## Curvature-limited spirals on an anisotropic catalyst surface

Let $u$ be a scaled adsorbate coverage, with $u=0$ at rest and $u=1$ in the excited state. Let $v$ be a slow surface variable that does not diffuse. The model is

$$\partial_t u = D\nabla^2u+f(u,v).$$

Four premises hold throughout.

- Ahead of every front, $v$ has recovered to its rest value $v_*$, and it stays there while the front passes.
- At this value $f(u,v_*)=k\,u(1-u)(u-a)$, with $k>0$ and $0<a<1/2$.
- The front is thin: its width is much smaller than its radius of curvature.
- The back of the excited region does not influence the front.

The unit normal $\mathbf n$ points into the resting medium, $c_n$ is the front speed along $\mathbf n$, and $K=\nabla\cdot\mathbf n$. An expanding circle of radius $R$ thus has $K=1/R>0$.

### Problem 1. The eikonal relation

Find the speed $c_0$ and the width of a plane front, and then the speed of a curved front.

**Solution.** Let $\xi$ be the signed distance from the front along $\mathbf n$, and set $u=U(\xi)$. A plane front obeys

$$DU''+c_0U'+kU(1-U)(U-a)=0 .$$

Try $U=1/(1+e^{\xi/\ell})$, for which $U'=-U(1-U)/\ell$ and $U''=U(1-U)(1-2U)/\ell^2$. Dividing by $U(1-U)$ leaves

$$\frac{D(1-2U)}{\ell^2}-\frac{c_0}{\ell}+k(U-a)=0 .$$

The terms in $U$ and the constant terms must vanish separately, so

$$\ell=\sqrt{\frac{2D}{k}},\qquad c_0=\sqrt{\frac{Dk}{2}}\,(1-2a).$$

For a curved front, $\nabla^2u=U''+KU'$ and $\partial_tu=-c_nU'$. Because the front is thin, $K$ may be given its value on the front line. Then

$$DU''+(c_n+DK)U'+f(U,v_*)=0 .$$

This is the plane-front equation with $c_n+DK$ in place of $c_0$. A bistable $f$ admits a single speed for a monotone front from $u=1$ to $u=0$, hence

$$\boxed{c_n=c_0-DK}$$

### Problem 2. The critical nucleus

A circular excited patch has radius $R$. When does it grow?

**Solution.** With $K=1/R$ the eikonal relation reads

$$\frac{dR}{dt}=c_0-\frac{D}{R}.$$

The speed vanishes at

$$R_c=\frac{D}{c_0}.$$

Larger patches grow and smaller ones shrink. For a small deviation $\delta R=R-R_c$, linearisation gives

$$\frac{d\,\delta R}{dt}=\frac{D}{R_c^2}\,\delta R=\frac{c_0^2}{D}\,\delta R .$$

The rate $c_0^2/D$ is the natural unit for the rotation frequency below. From Problem 1,

$$\frac{\ell}{R_c}=\frac{\ell c_0}{D}=1-2a,$$

so the thin-front premise holds at the critical radius if $1-2a\ll1$.

The linearisation about the critical radius is plotted with the full eikonal relation for a circular patch, with radii in units of $R_c$ and speeds in units of $c_0$, so that no parameter remains. Both curves pass through zero at $R_c$ with the same slope, which separates shrinking patches from growing ones. Away from $R_c$ the straight line lies above the full curve: it underestimates the shrinking speed of small patches and overestimates the growth of large ones, whose speed stays below that of the plane front.

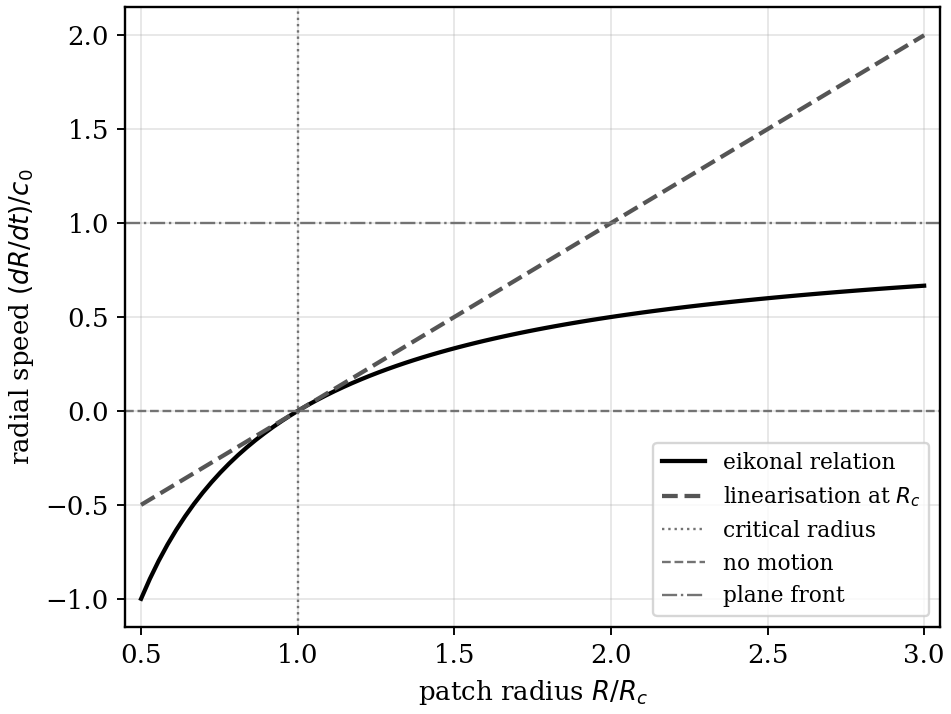

### Problem 3. The equation of a rotating front

A front ends at the fixed point $r=0$ and rotates rigidly with angular frequency $\omega>0$. Write it as $\theta=\omega t-h(r)$ and find the equation for $h$.

**Solution.** Put $q=r\,dh/dr$. The normal has the polar components

$$\mathbf n=\frac{(q,\,1)}{\sqrt{1+q^2}} .$$

A front point at fixed $r$ moves with velocity $\omega r$ in the $\theta$ direction. Projection on $\mathbf n$ and the divergence of $\mathbf n$ give

$$c_n=\frac{\omega r}{\sqrt{1+q^2}},\qquad K=\frac1r\frac{d}{dr}\left(\frac{rq}{\sqrt{1+q^2}}\right).$$

Use the scaled variables $\rho=rc_0/D$ and $\Omega=\omega D/c_0^2$, and let $s=q/\sqrt{1+q^2}$. The eikonal relation becomes

$$\frac{d(\rho s)}{d\rho}=\rho-\Omega\rho^2\sqrt{1-s^2}. \tag{1}$$

Near the centre, integration gives $\rho s=C+\rho^2/2-\Omega\rho^3/3+\dots$. Since $|s|\le1$, the constant $C$ is zero, and

$$s=\frac{\rho}{2}-\frac{\Omega\rho^2}{3}+\dots$$

The scaled curvature is $KD/c_0=1-\Omega\rho/\sqrt{1+q^2}$. It is at most 1 and reaches 1 at the centre. The front therefore has zero normal speed at its end point, where its radius of curvature is $R_c$.

### Problem 4. The selected frequency

Far from the centre, require that $q/\rho$ tend to a positive constant and that $dq/d\rho$ stay bounded. Find $\Omega$ and the radial pitch $\lambda$.

**Solution.** In terms of $q$, equation (1) is

$$\sqrt{1+q^2}=\frac q\rho+\Omega\rho+\frac{1}{1+q^2}\frac{dq}{d\rho}. \tag{2}$$

Division by $\rho$ and the limit $\rho\to\infty$ give $q/\rho\to\Omega$.

*At most one frequency is possible.* Suppose that $\Omega_1<\Omega_2$ both have solutions, $s_1$ and $s_2$. The expansion at the centre gives $s_1>s_2$ for small $\rho$. At a first crossing, with common value $s$, equation (1) would give

$$\frac{d(s_1-s_2)}{d\rho}=(\Omega_2-\Omega_1)\,\rho\sqrt{1-s^2}>0 ,$$

whereas a difference falling to zero cannot have a positive slope there. Thus $s_1>s_2$, and so $q_1>q_2$, for all $\rho>0$. The far field then requires $\Omega_1\ge\Omega_2$, a contradiction.

*Numerical value.* Set $w=q/\rho$ and $x=\rho/(\rho+3)$, so that $\rho=3x/(1-x)$ and $\rho\,dw/d\rho=x(1-x)\,dw/dx$. The end conditions are $w=1/2$ at $x=0$ and $w=\Omega$ at $x=1$. Approximate $w$ by a polynomial of degree 10 in $x$ with $w(0)=1/2$, and set $\Omega=w(1)$. Impose equation (2) at the ten points

$$x_i=t_i^2(3-2t_i),\qquad t_i=\frac{i+1/2}{10},\qquad i=0,\dots,9 .$$

These are ten equations for ten coefficients. Three Newton steps from

$$w=\frac12-\frac x3+\frac{x^2}{4}-\frac{x^3}{12}$$

give $\Omega=$ 0.331.

Equation (1), integrated from 0 to $P$, supplies a check:

$$\Omega=\frac{P^2/2-P\,s(P)}{\int_0^P\rho^2\,(1+q^2)^{-1/2}\,d\rho}.$$

With the computed profile and $P=10$, the right-hand side is 0.331.

In physical units the frequency is

$$\boxed{\omega=\Omega\,\frac{c_0^2}{D}},\qquad \Omega=\text{ }$$ 0.331.

In the far field $dh/dr\to\omega/c_0$. Successive turns along a ray differ by $2\pi$ in $h$, so

$$\lambda=\frac{2\pi c_0}{\omega}=\frac{2\pi}{\Omega}\frac{D}{c_0},$$

where $2\pi/\Omega=$ 19.0. This is the Burton–Cabrera–Frank limit of the spiral: the front's own curvature selects its frequency.

### Problem 5. CO oxidation on Pt(110)

Model a spiral in CO oxidation on Pt(110), with $u$ a scaled CO coverage. Take the $x$ axis along $[1\bar10]$ and the $y$ axis along $[001]$, and let the diffusion tensor be diagonal in these axes. The assumed model parameters are $D_x=$ 4 µm²/s, $D_y=$ 1 µm²/s, $k=$ 50 s⁻¹ and $a=$ 0.45. Find the rotation period and the pitch along both axes.

**Solution.** Define $\bar D=\sqrt{D_xD_y}$ and the rescaled coordinates

$$X=x\sqrt{\frac{\bar D}{D_x}},\qquad Y=y\sqrt{\frac{\bar D}{D_y}} .$$

Then

$$D_x\,\partial_x^2u+D_y\,\partial_y^2u=\bar D\left(\partial_X^2u+\partial_Y^2u\right).$$

The local reaction term is unchanged, and the pinning point remains a point. Problems 1 to 4 therefore apply in the $(X,Y)$ plane with $D=\bar D$, provided that the front is a rigidly rotating one in that plane.

Here $\bar D=$ 2.00 µm²/s. The rescaled front speed is

$$\bar c_0=\sqrt{\frac{\bar Dk}{2}}\,(1-2a),$$

which equals 0.707 µm/s. The critical radius $\bar D/\bar c_0$ is 2.83 µm in the rescaled plane. The ratio of front width to critical radius is $1-2a=$ 0.10.

Inserting $\bar c_0$ into the frequency law cancels the diffusion coefficient:

$$\omega=\Omega\,\frac{\bar c_0^2}{\bar D}=\frac{\Omega k}{2}(1-2a)^2 .$$

The result is $\omega=$ 0.0827 s⁻¹, and the period $T=2\pi/\omega$ is 75.9 s. The recovery premise requires $v$ to return to $v_*$ within this period.

The rescaled pitch is $\bar\lambda=\bar c_0T=$ 53.7 µm. Transforming lengths back gives

$$\lambda_x=\bar\lambda\sqrt{\frac{D_x}{\bar D}},\qquad \lambda_y=\bar\lambda\sqrt{\frac{D_y}{\bar D}} .$$

| Direction | Diffusion coefficient (µm²/s) | Plane-front speed (µm/s) | Far-field pitch (µm) |
|---|---|---|---|
| $x$ | 4 | 1.00 | 75.9 |
| $y$ | 1 | 0.500 | 38.0 |

The speeds in the table are $c_j=\sqrt{D_jk/2}\,(1-2a)$ for $j=x,y$. They satisfy $c_x^2/D_x=c_y^2/D_y=\bar c_0^2/\bar D$, so the plane-front speed and the diffusion coefficient along either axis give the same $\omega$. In this model, diffusion anisotropy stretches the spiral by the factor $\lambda_x/\lambda_y=\sqrt{D_x/D_y}$, while the rotation frequency depends on the local kinetics through $k$ and $a$.